# Two transitions and the linewidth enhancement factor

**Student:** An InGaAsP distributed-feedback laser has a continuum of transitions in its well. What can two of them prove about its linewidth enhancement factor?

**Lecturer:** They give a case of the general sum that can be solved completely. First the conventions. Fields vary as $e^{-i\omega t}$, the complex index is $n+i\kappa$, $\lambda$ is the vacuum wavelength, and the intensity gain is $g=-(4\pi/\lambda)\kappa$. With $N$ the carrier number,

$$\alpha=-\frac{4\pi}{\lambda}\frac{dn/dN}{dg/dN}=\frac{dn/dN}{d\kappa/dN}.$$

Take free carriers, with transition frequencies $\omega_{k0}$, dipoles $d_k$ and a common dephasing rate $\gamma$ that do not depend on $N$. Keep the interband response alone. In steady state

$$\chi=C\sum_k|d_k|^2\,\frac{1-f_{e,k}-f_{h,k}}{x_k-i},\qquad x_k=\frac{\omega_{k0}-\omega}{\gamma},\quad C>0.$$

To first order in $\chi$, on a real background index $n_b$, $n+i\kappa=n_b+\chi/(2n_b)$. Since $1/(x-i)=(x+i)/(1+x^2)$,

$$\alpha=\frac{\sum_k w_k x_k/(1+x_k^2)}{\sum_k w_k/(1+x_k^2)},\qquad w_k=|d_k|^2\frac{d(f_{e,k}+f_{h,k})}{dN}.$$

**Student:** The minus sign in $1-f_e-f_h$ has vanished. Shouldn't it flip $\alpha$?

**Lecturer:** It multiplies numerator and denominator alike, so it cancels. For positive $w_k$ the result is a weighted mean of the detunings $x_k$, with weights $w_k/(1+x_k^2)$. Transitions above the laser frequency add positive terms to the numerator, and those below add negative ones.

## The smallest well

**Student:** One transition would be smaller still.

**Lecturer:** One transition gives $\alpha=x_1$, whatever its weight, so doping could not enter. Take two, with equal dipoles. The two electron levels are separated by $\delta$ and the two hole levels are degenerate, so the transition energies also differ by $\delta$. Define

$$s=\frac{\delta}{2\hbar\gamma},\qquad \theta=\frac{\delta}{2k_BT},\qquad b=\frac{\omega-\omega_{\rm mid}}{\gamma},$$

where $\omega_{\rm mid}$ lies midway between the transitions. The grating sets $b$, and positive $b$ is blue detuning from the midpoint. Then $x_1=-s-b$ and $x_2=s-b$.

Electrons follow a Fermi distribution, with quasi-Fermi level $m k_BT$ above the middle of their two levels:

$$f_{e,1}=\frac1{1+e^{-m-\theta}},\quad f_{e,2}=\frac1{1+e^{\theta-m}},\quad N=f_{e,1}+f_{e,2}=1+\frac{\sinh m}{\cosh m+\cosh\theta}.$$

A fixed number $P$ of ionised acceptors per pair of states gives $f_h=(N+P)/2$ by neutrality.

**Student:** And the weights?

**Lecturer:** Dropping the common dipole factor, each hole level contributes $1/2$. Electron level $j$ contributes $f_{e,j}(1-f_{e,j})$ divided by the sum of that product over both levels. The total weight is therefore 2, and the asymmetry is

$$a=\frac{w_2-w_1}{w_1+w_2}=\frac{\sinh m\,\sinh\theta}{2(1+\cosh m\cosh\theta)}.$$

Inserting both terms into the general sum gives

$$\alpha=\frac{-b(1+b^2-s^2)+as(1+s^2-b^2)}{1+b^2+s^2+2abs}.$$

At the midpoint this is simply $\alpha=as$.

## Doping at fixed gain

**Student:** Doping also changes the gain. How do you compare two lasers fairly?

**Lecturer:** Put both gratings at $b=0$ and give both cavities the same threshold gain. The two Lorentzian factors are equal there, so this fixes the summed inversion

$$J=\sum_j(f_{e,j}+f_h-1)=2N+P-2.$$

Hence $\nu=N-1=(J-P)/2$, and the electron distribution follows from

$$e^m=\frac{\nu\cosh\theta+\sqrt{1+\nu^2\sinh^2\theta}}{1-\nu},\qquad |\nu|<1.$$

More acceptors mean smaller $\nu$ and thus smaller $m$. Moreover,

$$\frac{da}{dm}=\frac{\sinh\theta(\cosh m+\cosh\theta)}{2(1+\cosh m\cosh\theta)^2}>0,$$

so $a$ and $\alpha$ fall with p-doping. At $P=J$ we reach $m=0$, $a=0$ and $\alpha=0$.

**Student:** Numbers, please.

**Lecturer:** At 300 K, take a model well with assumed values $\delta=$ 30 meV, $\hbar\gamma=$ 20 meV and $J=$ 0.8. Then $s=$ 0.750 and $\theta=$ 0.580. Without doping, $m=$ 0.916, $a=$ 0.119 and $\alpha=$ 0.0894 at the midpoint. With $P=$ 0.8, $\alpha$ is zero there.

## Moving the grating

**Student:** Zero at the midpoint sounds like zero at the gain peak.

**Lecturer:** The gain peak is elsewhere. Write $I_j=f_{e,j}+f_h-1$ and $L(x)=1/(1+x^2)$. The gain is proportional to $G(b)=I_1L(s+b)+I_2L(s-b)$, and for $b>0$

$$G(-b)-G(b)=(I_1-I_2)\,[L(s-b)-L(s+b)]>0,$$

because $I_1-I_2=f_{e,1}-f_{e,2}>0$. The slope of $G$ at $b=0$ is negative as well, so the peak lies on the red side. In the doped model it is 13.5 meV below the midpoint. A grating at the midpoint is thus blue-detuned from the gain peak, yet it sits at the centre of the symmetric *differential* gain.

**Student:** Then show me the fall with blue detuning.

**Lecturer:** Freeze each laser's occupations at the values just found and move the grating:

| Grating position | $\alpha$, undoped | $\alpha$, $P=J$ |
|---|---:|---:|
| Lower transition, $b=-s$ | 0.422 | 0.353 |
| Midpoint, $b=0$ | 0.0894 | 0 |
| Upper transition, $b=s$ | −0.292 | −0.353 |

The lower transition is the model's gap. Toward it $\alpha$ rises, and toward the blue it falls through zero. Doping lowers $\alpha$ in every row, since a smaller $a$ moves the weighted mean toward $x_1$.

**Student:** The last row has a larger magnitude than the midpoint. You call that a fall?

**Lecturer:** The signed $\alpha$ falls. Its magnitude grows again once the zero has been passed.

## Two terms against the full sum

**Student:** Does the fall with blue detuning hold for any set of transitions?

**Lecturer:** No, and the model supplies a counterexample. For $a=0$,

$$\alpha=-b+\frac{2s^2b}{1+s^2+b^2},\qquad
\frac{d\alpha}{db}=-1+\frac{2s^2(1+s^2-b^2)}{(1+s^2+b^2)^2}\le\frac{s^2-1}{s^2+1}.$$

The bound is reached at $b=0$. For $s<1$, meaning $\delta<2\hbar\gamma$, $\alpha$ falls at every $b$. Our well meets this condition, as $2\hbar\gamma=$ 40.0 meV. For $s>1$, $\alpha$ rises with blue detuning near the midpoint.

The linewidth enhancement factor $\alpha$ is plotted against the detuning $b$ for equal weights, $a=0$, with $s=$ 0.750 as in our well, $s=1$ and $s=2$. The first curve falls throughout, and the second is level just at the midpoint. For $s=2$ the curve rises through zero at the midpoint and falls again farther out on either side.

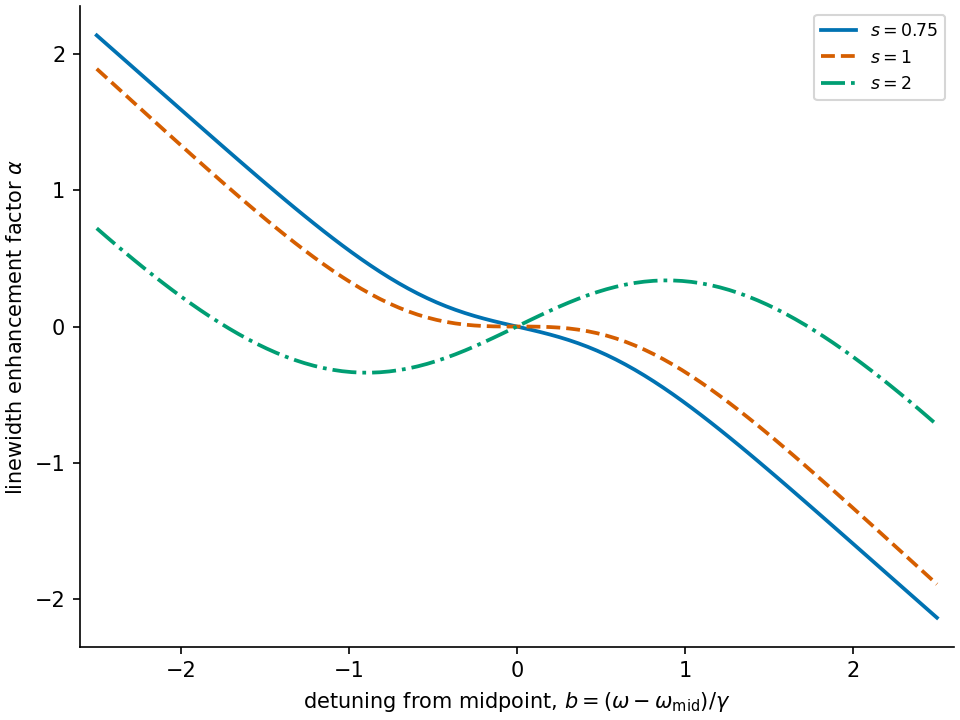

**Student:** So what carries over to the full well?

**Lecturer:** Compare the claims one by one:

- **Zero:** if the weights are mirror-symmetric about $\omega$, the terms at $x$ and $-x$ cancel in the numerator. The differential gain spectrum is then symmetric about $\omega$, and $\alpha=0$ for any number of transitions.
- **Below the gap:** if all $w_k$ are positive and $\omega$ lies below every transition, the weighted mean is positive and at least as large as the smallest $x_k$.
- **Blue detuning:** the fall at every $b$ was proved for two equal weights with $s<1$.
- **P-doping:** the fall was proved at fixed midpoint gain with degenerate hole levels. That degeneracy keeps the hole weights equal, so the change comes from the electrons: fewer of them are needed, and the differential weight moves to the lower transition.